Dear colleague,

The question is which magnetic fields give resonances in the surface impedance of your metal crystal at 35 GHz and 2 K. A model metal stands in for the tin: one spherical Fermi surface with assumed mass m* = 0.5 mₑ, assumed carrier density 5 × 10²⁸ m⁻³ and assumed relaxation time τ = 200 ps. The temperature enters through τ alone, and every number below belongs to this model.

Conventions: SI units, fields varying as exp(−iωt), e > 0 and ω_c = eB/m*. The metal fills z > 0. The static field B lies along y, parallel to the surface, and the microwave field E lies along x. The impedance is Z = E_x/H_y at z = 0, where H_y belongs to the wave. Cube roots are principal values.

1. AN ATTEMPT THAT IS WRONG

This section carries over the reasoning for a semiconductor that the wave penetrates uniformly. Its conclusion is wrong.

(W1) The carrier feels the force F exp(−iωt) all along its orbit.

(W2) For the circular component that turns with the carrier,

   −iωv = F/m* − iω_c v − v/τ,
   so v = (Fτ/m*) / [1 − i(ω − ω_c)τ].

(W3) Relative to zero field, the response is multiplied by

   G_wrong = (1 − iωτ) / [1 − i(ω − ω_c)τ].

(W4) In the anomalous skin effect Z varies as the inverse cube root of the response (section 4 derives this), so

   Z_wrong(B) = Z(0) {[1 − i(ω − ω_c)τ] / (1 − iωτ)}^(1/3).

The modulus of this expression has a single minimum, at ω_c = ω. The wrong answer therefore reads: one resonance, at B₁ = m*ω/e = 0.625 T, and none at B₁/2, where |Z/Z(0)| = 0.794.

2. THE SYMPTOM

Set B = B₁/2, so that ω = 2ω_c, and let τ grow without limit. The carrier completes one turn in exactly two wave periods. If it meets the wave only near the surface, it meets the same phase at every return and receives the same kick each time. Without scattering the kicks add up without bound, so the response must diverge.

The wrong factor does not diverge. At ω = 2ω_c it is (1 − iωτ)/(1 − iωτ/2), which tends to 2.

3. THE FAULTY LINE

The fault is (W1). Let δ be the depth of the skin layer and r_c = v_F/ω_c the orbit radius. For δ ≪ r_c the carrier feels the wave during a short pass through the layer and moves in a field-free interior for the rest of the turn. The force along the orbit is a train of pulses, not a steady rotating force. Such a train contains all harmonics of ω_c, whereas (W2) keeps the first.

4. THE MENDED DERIVATION

Premises:
• δ ≪ r_c, and a pass through the layer is short compared with 1/ω.
• All carriers share one ω_c and one τ.
• At zero field the mean free path l = v_F τ is long enough that l/δ ≫ |1 − iωτ|.
• The current due to earlier passes has the same depth dependence as the current due to the pass in progress.
• The surface is treated by continuing E evenly to z < 0 and using the response of an unbounded metal.
• The displacement current is left out.

Step 1: the returns. One turn takes T = 2π/ω_c. The field met j turns ago was

   E exp[−iω(t − jT)] = E exp(−iωt) exp(ijωT),

and a fraction exp(−jT/τ) of the carriers has survived unscattered since then. Each turn back thus brings a factor

   w = exp[2πiω/ω_c − 2π/(ω_cτ)].

Since |w| < 1, the sum over all passes is

   G = 1 + w + w² + … = 1/(1 − w).

For B → 0, w vanishes and G = 1, as it must.

Step 2: the response. For wave number q along z, the spherical Fermi surface gives at zero field

   J_q = (A₀/|q|) E_q, with A₀ = 3πne²/(4ħk_F) and k_F = (3π²n)^(1/3).

In the field, A₀ becomes A = A₀/(1 − w).

Step 3: the impedance. Maxwell's equations give E″ = −iωμ₀J and H_y = E′/(iωμ₀). The even continuation has a kink of size 2E′(0) at the surface, so

   (−q² + iωμ₀A/|q|) E_q = 2E′(0).

Transforming back to z = 0,

   E(0) = −(2/π) E′(0) ∫₀^∞ q dq/(q³ + a³), with a³ = −iωμ₀A.

The integral equals 2π/(3√3 a), hence

   Z = iωμ₀E(0)/E′(0) = −4iωμ₀/(3√3 a).

So Z varies as A^(−1/3). The real part of 1 − w is positive, which keeps the phase of a³ between −π and 0. The principal cube root then factorises, and

   Z(B) = Z(0) {1 − exp[2πiω/ω_c − 2π/(ω_cτ)]}^(1/3).

Step 4: the resonances. For τ → ∞ the bracket vanishes whenever ω = nω_c with n = 1, 2, 3, … The resonant fields are

   B_n = m*ω/(ne), or 1/B_n = ne/(m*ω),

equally spaced in 1/B by e/(m*ω). At finite τ the dips have finite depth. With the assumed τ, the minimum of |Z| next to n = 2 lies at ω/ω_c = 1.9991.

Step 5: the symptom is cured. At ω = 2ω_c the factor is G = 1/[1 − exp(−4π/(ωτ))]. For large ωτ it approaches ωτ/(4π) and grows without bound, as the repeated kicks require.

The same factor can be expanded in its poles:

   1/(1 − w) = 1/2 + Σ_n (ω_cτ/2π) / [1 − i(ω − nω_c)τ],

with n running symmetrically over all integers. The term n = 1 has the resonance denominator of (W2). The slip kept that denominator and lost those of the other harmonics.

The inverse field 1/B is varied in the plot of |Z/Z(0)|, with the frequency held at 35 GHz, m* at 0.5 mₑ and τ at 200 ps. The mended curve dips near 1.60 T⁻¹ and again near 3.20 T⁻¹, the resonances n = 1 and n = 2. The wrong curve has only the first dip, which it makes too deep, and passes smoothly through the second field.

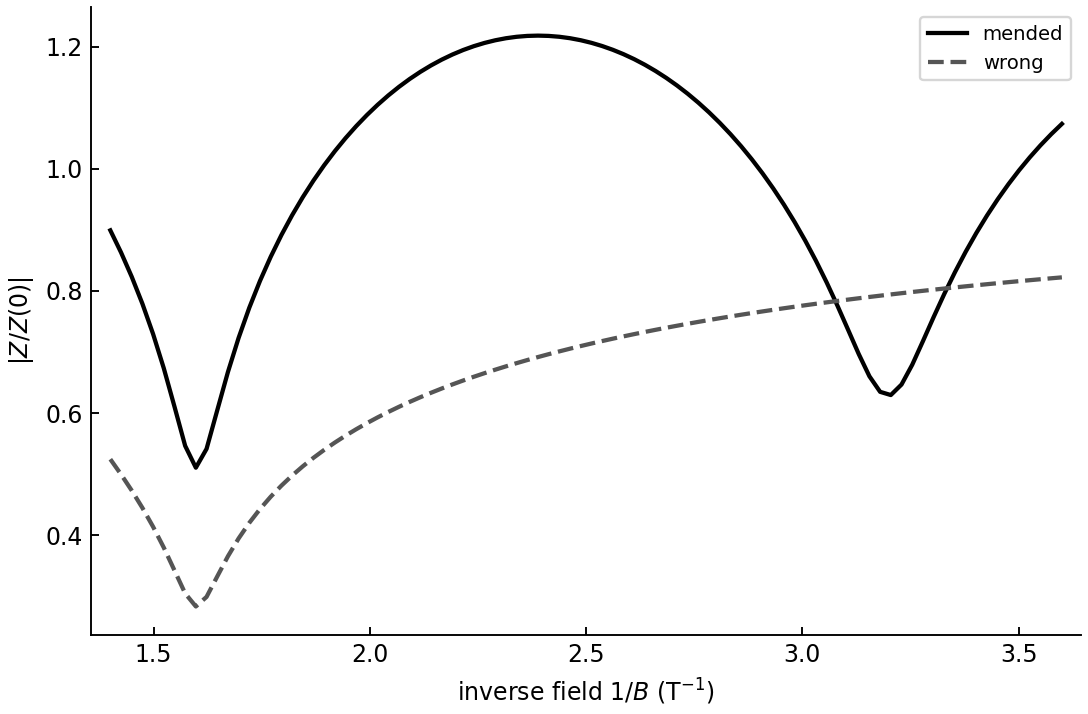

5. THE SIZE OF THE ERROR

First the premises. With δ = (ωμ₀A₀)^(−1/3), the model has δ = 0.113 µm at zero field. The smallest orbit used below, at B₁, has r_c = 12.0 µm. The ratio l/δ is 4680, against |1 − iωτ| = 44.0.

At the first three resonant fields, |Z/Z(0)| comes out as follows:

   n = 1, B = 0.625 T: wrong 0.283, mended 0.511
   n = 2, B = 0.313 T: wrong 0.794, mended 0.629
   n = 3, B = 0.208 T: wrong 0.874, mended 0.704

At B₁/2 the wrong formula gives an impedance 26.3 % too large and misses the dip altogether. At B₁ it gives one 44.5 % too small, so even the fundamental has the wrong depth.

The error in the mass is larger still. If you take the dip at 0.313 T for the fundamental, m = eB/ω returns 0.250 mₑ instead of 0.5 mₑ, half the value put in. The spacing of neighbouring dips avoids this, because it needs no knowledge of n:

   m* = e / [ω Δ(1/B)].

For this model Δ(1/B) = 1.60 T⁻¹. Plot your dips against 1/B and take the mass from that spacing.